# When a tunnel diode amplifies, oscillates or switches

A bias point on the falling branch of a tunnel diode's current curve can be steady, can ring with growing amplitude, or can be abandoned for another point. Four circuit elements decide which. The problems below find the rule piece by piece and then apply it to a GaAs switching diode with a peak current of 10 mA. At each line marked **Predict**, cover the text below it and commit to an answer first.

**Conventions.** The junction has a differential conductance $-1/R$ at the bias point, so $R>0$ is the magnitude of the negative resistance. In parallel with it lies the junction capacitance $C$. This pair is in series with a resistance $R_s>0$ and an inductance $L>0$. All four are constants for small signals. Phasors vary as $e^{+j\omega t}$ with $j^2=-1$, and ordinary frequency is $f=\omega/2\pi$. When an external circuit is attached, its series resistance and inductance are counted in $R_s$ and $L$.

## Problem 1. Where is the negative resistance smallest?

Take as a model the static junction curve

$$I(V)=I_p\,\frac{V}{V_p}\,e^{\,1-V/V_p},\qquad V\ge 0 .$$

Show that its peak is $(V_p,I_p)$. Find the point of steepest fall and the value of $R$ there.

**Predict:** does the steepest fall lie at the peak, or beyond it?

### Solution

The first derivative is

$$\frac{dI}{dV}=\frac{I_p}{V_p}\left(1-\frac{V}{V_p}\right)e^{\,1-V/V_p}.$$

It is positive below $V_p$, zero at $V_p$ and negative above. The peak is therefore at $V_p$, where $I=I_p$. At the peak the slope vanishes, so the steepest fall must lie beyond it.

To locate it, differentiate again:

$$\frac{d^2I}{dV^2}=\frac{I_p}{V_p^2}\left(\frac{V}{V_p}-2\right)e^{\,1-V/V_p}.$$

The slope decreases up to $V=2V_p$ and increases afterwards. Its minimum is at $2V_p$, with the value $-I_p/(eV_p)$, where $e$ is Euler's number. Hence

$$R_{\min}=\frac{e\,V_p}{I_p},\qquad I(2V_p)=\frac{2I_p}{e}.$$

Everywhere else on the falling branch $R$ is larger, and it grows without bound as the bias approaches the peak. This ordering will matter in Problem 6.

## Problem 2. What do the terminals present?

Find the real and imaginary parts of the impedance $Z(\omega)$ of the complete series circuit.

**Predict:** at zero frequency the capacitor carries no current and the inductor has no voltage. What is $Z(0)$?

### Solution

The parallel pair has the admittance $-1/R+j\omega C$. Its impedance is the reciprocal:

$$\frac{1}{-1/R+j\omega C}=\frac{-R}{1-j\omega RC}=\frac{-R\,(1+j\omega RC)}{1+(\omega RC)^2}.$$

Adding the series elements gives

$$Z=\underbrace{R_s-\frac{R}{1+(\omega RC)^2}}_{\text{real part}}+j\,\underbrace{\left(\omega L-\frac{\omega R^2C}{1+(\omega RC)^2}\right)}_{\text{imaginary part}} .$$

At $\omega=0$ this reduces to $R_s-R$, which answers the prediction. The inductance is absent from the real part, and the series resistance is absent from the imaginary part. The two parts can therefore be set to zero one at a time.

## Problem 3. Up to what frequency can the diode deliver power?

Find the resistive cutoff $f_r$, the frequency at which the real part of $Z$ vanishes. State the condition for it to exist at a positive frequency.

**Predict:** as frequency rises, the capacitor takes a larger share of the current. Does the real part rise or fall?

### Solution

A sinusoidal terminal current of amplitude $\hat I$ feeds the average power

$$P=\tfrac12\hat I^2\,\mathrm{Re}\,Z$$

into the circuit. Where $\mathrm{Re}\,Z<0$, the circuit delivers signal power to its surroundings.

The term $R/[1+(\omega RC)^2]$ shrinks as $\omega$ grows, so the real part rises steadily from $R_s-R$ towards $R_s$. It passes through zero when

$$1+(\omega RC)^2=\frac{R}{R_s}.$$

Solving for the frequency,

$$\boxed{f_r=\frac{1}{2\pi RC}\sqrt{\frac{R}{R_s}-1}}\qquad (R_s<R).$$

Below $f_r$ the real part is negative, and above it the real part is positive. If $R_s\ge R$, the real part is not negative at any frequency.

**Pause.** If $R_s\ge R$ removes the negative real part, is the bias point then safe? Keep your answer for Problem 5.

## Problem 4. Where does the reactance vanish?

Find the self-resonant frequency $f_x$, at which the imaginary part of $Z$ is zero with $\omega>0$. Which sign does the reactance have on either side?

**Predict:** will a larger $L$ move $f_x$ up or down?

### Solution

Divide the imaginary part by $\omega$:

$$\frac{\mathrm{Im}\,Z}{\omega}=L-\frac{R^2C}{1+(\omega RC)^2}.$$

The right side rises steadily with frequency, from $L-R^2C$ towards $L$. A zero at positive frequency therefore requires $L<R^2C$. There,

$$1+(\omega RC)^2=\frac{R^2C}{L}.$$

Subtract 1 and divide by $(RC)^2$ to obtain

$$\boxed{f_x=\frac{1}{2\pi}\sqrt{\frac{1}{LC}-\frac{1}{(RC)^2}}}\qquad (L<R^2C).$$

The reactance is negative, hence capacitive, below $f_x$. It is positive, hence inductive, above. A larger $L$ lowers $f_x$.

We now have two frequencies, each from a steady sinusoid imposed from outside. Neither calculation has yet asked what the circuit does when left alone.

## Problem 5. Does a small disturbance die away?

Close the terminals with an ideal constant-voltage supply. Let $i$ be the small deviation of the inductor current and $v$ that of the junction voltage. Derive the conditions under which every small deviation decays.

**Predict:** the supply voltage is constant. What does it contribute to the equations for the deviations?

### Solution

A constant supply has zero deviation, so for the deviations it acts as a short circuit. The voltage law around the loop and the current law at the junction read

$$L\frac{di}{dt}=-R_s i-v,\qquad C\frac{dv}{dt}=i+\frac{v}{R}.$$

The plus sign in front of $v/R$ carries the negative resistance: a raised junction voltage reduces the conduction current, and the surplus charges the capacitor further.

Insert solutions proportional to $e^{st}$. A nonzero solution requires

$$s^2+\left(\frac{R_s}{L}-\frac{1}{RC}\right)s+\frac{1}{LC}\left(1-\frac{R_s}{R}\right)=0 .$$

**Predict:** which signs must the two coefficients have?

Call the roots $s_1$ and $s_2$. Their sum and product are

$$s_1+s_2=\frac{1}{RC}-\frac{R_s}{L},\qquad s_1s_2=\frac{1}{LC}\left(1-\frac{R_s}{R}\right).$$

If the roots are real, both are negative exactly when their sum is negative and their product positive. If they form a complex-conjugate pair, their product is positive by itself, and their common real part is half the sum. In both cases decay is equivalent to a negative sum and a positive product:

$$\boxed{R_s<R\quad\text{and}\quad L<R_sRC}.$$

Lyapunov's indirect method carries this over to the nonlinear circuit: with both strict inequalities, sufficiently small deviations from the bias point die away. If either inequality is reversed, at least one root has a positive real part and the bias point is unstable.

Now return to the pause after Problem 3. For $R_s>R$ the product of the roots is negative. One root is then real and positive, so a deviation can grow without oscillating. The absence of a negative real part of $Z$ on the frequency axis did not make the point safe.

The two conditions pull against each other. The series resistance must be small enough for the first and large enough for the second:

$$\frac{L}{RC}<R_s<R .$$

This window is open when $L<R^2C$, which is also the condition for $f_x$ to exist.

## Problem 6. Can the two frequencies reveal stability?

Suppose $R_s<R$ and $L<R^2C$, so that $f_r$ and $f_x$ both exist. Show that the bias point is stable exactly when $f_r<f_x$. Then decide which point of the falling branch in Problem 1 is the hardest to stabilise, with $R_s$, $L$ and $C$ held fixed.

**Predict:** what happens in the borderline case $f_r=f_x$?

### Solution

Subtract the squares of the two results. The terms $1/(RC)^2$ cancel:

$$4\pi^2\left(f_x^2-f_r^2\right)=\frac{1}{LC}-\frac{1}{R_sRC^2}=\frac{R_sRC-L}{L\,R_s\,R\,C^2}.$$

The denominator is positive. The sign of $f_x-f_r$ is therefore the sign of $R_sRC-L$, which is the second stability condition. The first holds by assumption, so the claim is proved.

At $f_r=f_x$, both parts of $Z$ vanish at the same frequency. The short-circuited linear loop can then carry a sinusoidal current of constant amplitude. This is the border between decay and growth.

For the second question, write both conditions as demands on $R$:

$$R>R_s,\qquad R>\frac{L}{R_sC}.$$

Both are hardest to meet where $R$ is smallest. By Problem 1 this is the point $V=2V_p$. If the circuit is stable there, it is stable along the entire falling branch of the model curve.

There is a second benefit. The supply voltage needed for a junction voltage $V$ is $V+R_sI(V)$. Its slope is at least $1-R_s/R_{\min}$, which is positive when $R_s<R_{\min}$. Each supply voltage then belongs to one bias point, and the falling branch can be traced continuously.

## Problem 7. Two mounts for the GaAs diode

A GaAs tunnel diode has the given peak current $I_p=$ 10 mA. Describe it by the curve of Problem 1 with an assumed peak voltage $V_p=$ 0.1 V. Treat the junction as a parallel-plate capacitor with an assumed area of 400 µm² and an assumed depletion width of 10 nm, the same at every bias. The static dielectric constant of GaAs is 12.87 at 300 K (compiled value, Rakita 2019). The assumed series resistance is $R_s=$ 2 Ω.

Mount A has an assumed total inductance of 0.1 nH, and mount B an assumed 0.5 nH. The supply is ideal and holds the junction at $V=2V_p$. Is the bias point stable in each mount?

**Predict:** which of $f_r$ and $f_x$ changes between the mounts?

### Solution

**Step 1: junction elements.** The negative resistance is

$$R=\frac{eV_p}{I_p},$$

which gives 27.2 Ω. With dielectric constant $\varepsilon_r$, area $A$ and width $W$, the capacitance is

$$C=\frac{\varepsilon_r\varepsilon_0A}{W},$$

which gives 4.56 pF.

**Step 2: resistive cutoff.** Since $R_s<R$, the cutoff exists. The formula of Problem 3 gives $f_r=$ 4.56 GHz. It contains no inductance, so it is common to both mounts.

**Step 3: permitted inductance.** The limit $R_sRC$ is 0.248 nH. Mount A lies below it and mount B above it.

**Step 4: cross-check by self-resonance.** Compare $f_x$ with the common $f_r$:

| Mount | $L$ (nH) | $f_x$ (GHz) | Order | Bias point |
|---|---|---|---|---|
| A | 0.1 | 7.34 | $f_r<f_x$ | stable |
| B | 0.5 | 3.08 | $f_x<f_r$ | unstable |

Both routes agree. By Problem 6, mount A is stable along the whole falling branch of this model diode.

**Predict:** does the deviation in mount B run away smoothly, or does it oscillate as it grows?

**Step 5: the growing motion.** Completing the square in the characteristic equation gives

$$s=\sigma\pm j\omega_0,\qquad \sigma=\frac12\left(\frac{1}{RC}-\frac{R_s}{L}\right),$$

$$\omega_0^2=\frac{1}{LC}-\frac14\left(\frac{R_s}{L}+\frac{1}{RC}\right)^2 .$$

For mount B, $\omega_0^2$ is positive, so the deviation oscillates. Its frequency $\omega_0/2\pi$ is 3.19 GHz, which lies between $f_x$ and $f_r$. The amplitude grows by a factor $e$ in $1/\sigma=$ 0.491 ns. These values describe the small-signal start of the motion.

In mount A, $\omega_0^2$ is also positive but $\sigma$ is negative. A disturbance rings and shrinks by a factor $e$ in 0.168 ns.

## Problem 8. Turning the instability into a switch

Keep mount B and insert an assumed load resistor of 50 Ω in series. Choose the supply voltage so that $V=2V_p$ is still a bias point. Find all bias points and their stability.

**Predict:** the total series resistance now exceeds $R$. Which of the two stability conditions fails?

### Solution

**Step 1: the middle point.** The total series resistance is $R_t=R_s+R_L$, or 52.0 Ω. The condition $R_t<R$ fails, so the point is unstable. The inductance condition $L<R_tRC$ is now satisfied, but both are required.

The characteristic equation, with $R_t$ in place of $R_s$, has one positive root:

$$s_+=\frac{b+\sqrt{b^2+\dfrac{4}{LC}\left(\dfrac{R_t}{R}-1\right)}}{2},\qquad b=\frac{1}{RC}-\frac{R_t}{L}.$$

The growing part of a deviation increases by a factor $e$ in $1/s_+=$ 0.249 ns, without oscillation.

**Step 2: the supply voltage.** The current at the middle point is $2I_p/e$, so the supply must provide

$$V_B=2V_p+\frac{2I_pR_t}{e},$$

which is 0.583 V.

**Predict:** how many times can the load line cross the diode curve?

**Step 3: the other crossings.** Write $u=V/V_p$. Equating the diode current to the load current $(V_B-V)/R_t$ gives

$$g(u)=u\,e^{1-u}-\frac{V_B/V_p-u}{R_tI_p/V_p}=0 .$$

The second derivative $g''=(u-2)e^{1-u}$ changes sign once. By Rolle's theorem, $g$ has at most three zeros. One is $u=2$. Numerical solution finds one on each side, at $V=$ 0.0777 V and at $V=$ 0.551 V. The list of three is therefore complete.

The load line meets the diode curve once on the rising branch, just below the peak, and twice on the falling branch. Both currents are plotted against the junction voltage, with $I_p=$ 10 mA, $V_p=$ 0.1 V, $R_t=$ 52.0 Ω and $V_B=$ 0.583 V held fixed. The vertical line marks the middle crossing, which Step 1 found to be unstable.

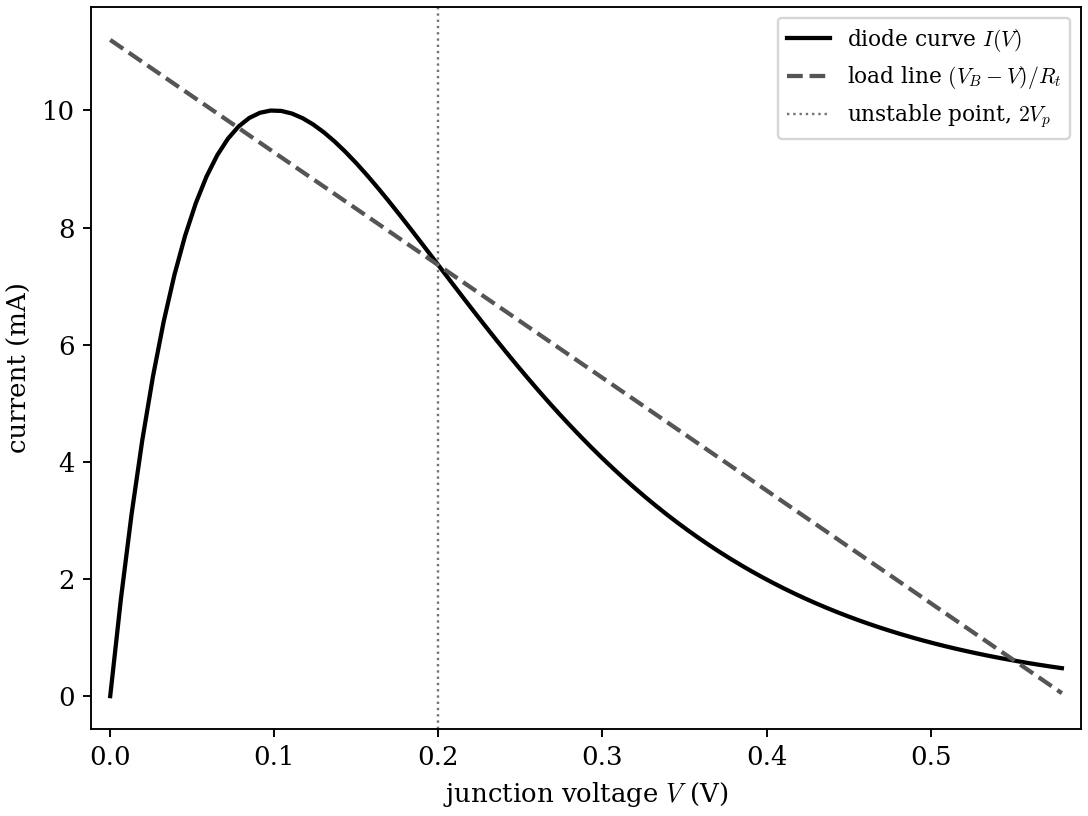

**Step 4: the low-voltage point.** It lies below the peak, so the differential conductance is some $G>0$. Replacing $-1/R$ by $G$ in Problem 5 gives

$$s_1+s_2=-\frac{R_t}{L}-\frac{G}{C}<0,\qquad s_1s_2=\frac{1+R_tG}{LC}>0 .$$

This point is stable.

**Step 5: the high-voltage point.** It still lies on the falling branch, so the conditions of Problem 5 must be checked again. **Predict:** is the local $R$ larger or smaller than at the middle point?

By Problem 1 it is larger. The slope formula gives

$$R_H=\frac{V_p}{I_p}\,\frac{e^{\,u-1}}{u-1},$$

or 202 Ω at this crossing, which exceeds $R_t$. The permitted inductance $R_tR_HC$ is 47.8 nH, which exceeds the mount's 0.5 nH. Both conditions hold, and this point is stable as well.

The model circuit thus has two stable states separated by an unstable one. At the low-voltage state the current is 9.71 mA, and at the high-voltage state it is 0.605 mA. The same diode is a steady negative resistance in mount A, starts to oscillate in mount B, and becomes a two-state switch when the load resistor raises the series resistance above $R$.